# Response of a hydrogen-modified nitride layer to a doubled decay length

The modification step of a directional atomic layer etch exposes a nitride film to hydrogen ions. Suppose a higher bias doubles the length $L$ over which the modification rate decays with depth. Does the modified thickness double, and what change of ion fluence would do the same? For five changes I first predict sign and size, then calculate.

## Premises

I take a uniform, semi-infinite, initially unmodified model film, with depth $z\ge 0$ measured from a surface that does not move. Ions arrive at normal incidence with fluence $\Phi$ (ions per area). An increment $\mathrm d\Phi$ converts an unmodified site at depth $z$ with probability $\sigma e^{-z/L}\,\mathrm d\Phi$, where $\sigma$ is the cross section at the surface. Conversion is irreversible, converted sites stay in place, and $\sigma$ and $L$ are constant during an exposure. The bias acts through these two parameters. All results below hold under these premises.

The modified fraction $\theta$ obeys $\partial\theta/\partial\Phi=\sigma e^{-z/L}(1-\theta)$, so

$$\theta(z)=1-\exp\left(-a\,e^{-z/L}\right),\qquad a=\sigma\Phi .$$

I call $a$ the dose. The equivalent fully modified thickness, $D=\int_0^\infty\theta\,\mathrm dz$, is the thickness that the converted sites would fill if packed together.

## The thickness law

Substituting $u=ae^{-z/L}$, with $\mathrm dz=-L\,\mathrm du/u$, gives

$$D=L\,G(a),\qquad G(a)=\int_0^a\frac{1-e^{-u}}{u}\,\mathrm du .$$

Integration by parts turns $G$ into $(1-e^{-a})\ln a-\int_0^a e^{-u}\ln u\,\mathrm du$. The integral of $e^{-u}\ln u$ from zero to infinity is $-\gamma$, with $\gamma$ Euler's constant. Its part beyond $a$ is $e^{-a}\ln a+E_1(a)$, where $E_1(a)=\int_a^\infty e^{-u}\,\mathrm du/u$. Therefore

$$D=L\left[\ln a+\gamma+E_1(a)\right].\tag{1}$$

The integrand of $G$ lies between $1-u/2$ and $1$, so $a-a^2/4<G<a$ and $D\simeq La$ at low dose. Since $0<E_1(a)<e^{-a}/a$, the high-dose form is $D\simeq L(\ln a+\gamma)$, which grows without bound.

For the predictions I differentiate (1):

$$\frac{\partial D}{\partial\ln\Phi}=L\left(1-e^{-a}\right),\tag{2}$$

$$\mathrm d\ln D=\mathrm d\ln L+S\,\mathrm d\ln a,\qquad S=\frac{1-e^{-a}}{G(a)} .\tag{3}$$

The integrand of $G$ equals $\int_0^1e^{-ut}\,\mathrm dt$ and so decreases with $u$. Hence $G(a)$ exceeds $a$ times the integrand at $u=a$, which is $1-e^{-a}$, and $0<S<1$.

For the lower-bias reference I assume $L_0$ = 2 nm and $\sigma_0$ = 10⁻¹⁶ cm², and I set $\Phi_0$ = 10¹⁷ cm⁻². For the higher bias I assume $L=2L_0$. The numbers that follow belong to this model. The reference has dose $a_0$ = 10, thickness $D_0$ = 5.760 nm and $S$ = 0.347.

## Change 1: double $L$ at fixed $\sigma$ and $\Phi$

**Prediction.** The dose is unchanged, and depth enters $\theta$ through $z/L$. The whole profile stretches by a factor of 2, so $D$ should double at any dose.

**Calculation.** Equation (1) gives $D_1=2L_0G(a_0)$ = 11.52 nm, twice $D_0$.

## Change 2: double $L$ at fixed $\sigma L$ and $\Phi$

With $n$ sites per volume, one ion converts $n\sigma L$ sites in a fresh film. I now assume that the higher bias leaves this yield unchanged, so $\sigma$ and $a$ are halved.

**Prediction.** Along this path $\mathrm d\ln a=-\mathrm d\ln L$, and (3) gives $\mathrm d\ln D=(1-S)\,\mathrm d\ln L$. The thickness must rise, by a factor between 1 and 2. At high dose, (2) says that halving $a$ costs $2L_0\ln 2$ relative to change 1. I expect $2D_0-2L_0\ln 2$ = 8.747 nm.

**Calculation.** I find $D_2=2L_0G(a_0/2)$ = 8.751 nm, or 1.52 times $D_0$. The excess over my estimate is $2L_0[E_1(a_0/2)-E_1(a_0)]$.

The new profile crosses the reference where $a_0e^{-z/L_0}=(a_0/2)e^{-z/2L_0}$, at $z=2L_0\ln 2$ = 2.77 nm. The film is less modified above this depth and more modified below it.

## Change 3: double the fluence at the higher bias

I start from the exposure of change 1.

**Prediction.** The profile depends on depth and dose through $z-L\ln a$. Doubling $a$ therefore shifts it inward by $L\ln 2$ without changing its shape. The gain in $D$ is the content of the slab of that width next to the surface, where $\theta$ now lies between $1-e^{-a_0}$ and 1. I expect a gain just below $2L_0\ln 2$ = 2.77 nm.

**Calculation.** From (1),

$$\Delta D=2L_0\left[\ln 2+E_1(2a_0)-E_1(a_0)\right].$$

This is 2.77 nm, short of the estimate by 1.7 × 10⁻⁵ nm, and it raises the thickness by 24.1 %. At the lower bias the same doubling adds half as much, 1.39 nm. The percentage is the same there, because $L$ cancels in $G(2a)/G(a)$.

## Change 4: match the higher bias by fluence

I keep $L_0$ and $\sigma_0$ and seek the dose $a_4$ that reaches $D_1$, so that $G(a_4)=2G(a_0)$.

**Prediction.** Since $S<1$, the fluence must more than double. The high-dose form requires $\ln a_4+\gamma=2(\ln a_0+\gamma)$, or $a_4\simeq e^{\gamma}a_0^2$. I expect a fluence factor $e^{\gamma}a_0$ = 17.8.

**Calculation.** Solving with the full expression (1) gives $a_4$ = 178, a factor of 17.8. At constant ion flux the exposure lengthens by this factor.

## Change 5: return to $D_0$ at the higher bias

I keep $2L_0$ and $\sigma_0$ and lower the dose to $a_5$, with $G(a_5)=G(a_0)/2$.

**Prediction.** The high-dose form gives $a_5\simeq\sqrt{a_0e^{-\gamma}}$ = 2.37. The omitted $E_1$ adds thickness and grows as the dose falls, so I expect the root to lie below this estimate. The slope (2) gains a factor of 2 from $L$ and loses part of it through the lower dose. With the estimated $a_5$, I expect it to rise by a factor of 1.81.

**Calculation.** The root is $a_5$ = 2.29, so 22.9 % of the reference fluence suffices. The modified fraction at the surface falls from 0.99995 to 0.899. The slope (2) rises from 2.00 nm to 3.60 nm, a factor of 1.80.

By (1), a fluence excess of 10 % adds 0.191 nm to the reference layer and 0.347 nm to this one. At equal thickness, the higher-bias exposure needs less fluence, leaves the surface less completely modified and responds more strongly to a relative fluence error.

## How the responses depend on the starting dose

Change 1 gives a factor of 2 at every dose. The thickness ratios for changes 2 and 3 depend on the starting dose:

| Starting dose $a$ | $L$ doubled at fixed $\sigma L$: $2G(a/2)/G(a)$ | $\Phi$ doubled: $G(2a)/G(a)$ |
|---|---|---|
| 0.1 | 1.01 | 1.95 |
| 1 | 1.11 | 1.66 |
| 10 | 1.52 | 1.24 |
| 100 | 1.73 | 1.13 |

At low dose $D\simeq\sigma L\Phi$, so the two ratios tend to 1 and 2. At high dose the logarithmic form sends them to 2 and 1.

To locate the exchange of order I define $h(a)=2G(a/2)-G(2a)$. With $x=e^{-a/2}$,

$$a\,h'(a)=1-2x+x^4=(1-x)\left(1-x-x^2-x^3\right).$$

The first factor is positive. The second rises monotonically from $-2$ to 1 as $a$ grows. Thus $h$ first falls from $h(0)=0$ and then rises without bound, and it has a single positive root, which I find at $a$ = 4.10. Below this dose, doubling the fluence adds more thickness than doubling $L$ at fixed yield per ion. Above it, as in my reference exposure, doubling $L$ adds more.

Doubling $L$ at fixed $\sigma L$ and $\Phi$ is compared in the figure with doubling $\Phi$ at fixed $\sigma$ and $L$, through the thickness ratios $2G(a/2)/G(a)$ and $G(2a)/G(a)$. As the starting dose grows, the first rises from 1 toward 2 and the second falls from 2 toward 1, and they cross at $a$ = 4.10. Both stay below the factor of 2 that doubling $L$ at fixed $\sigma$ and $\Phi$ gives at every dose.

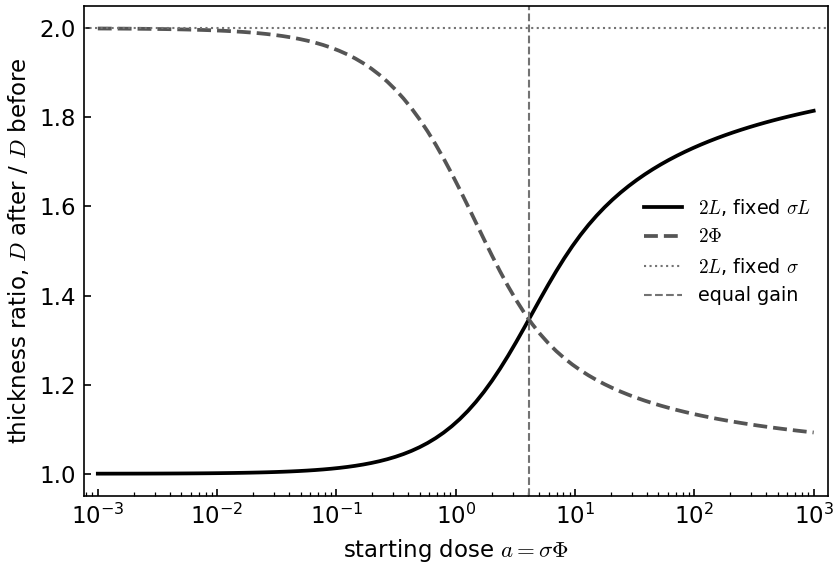

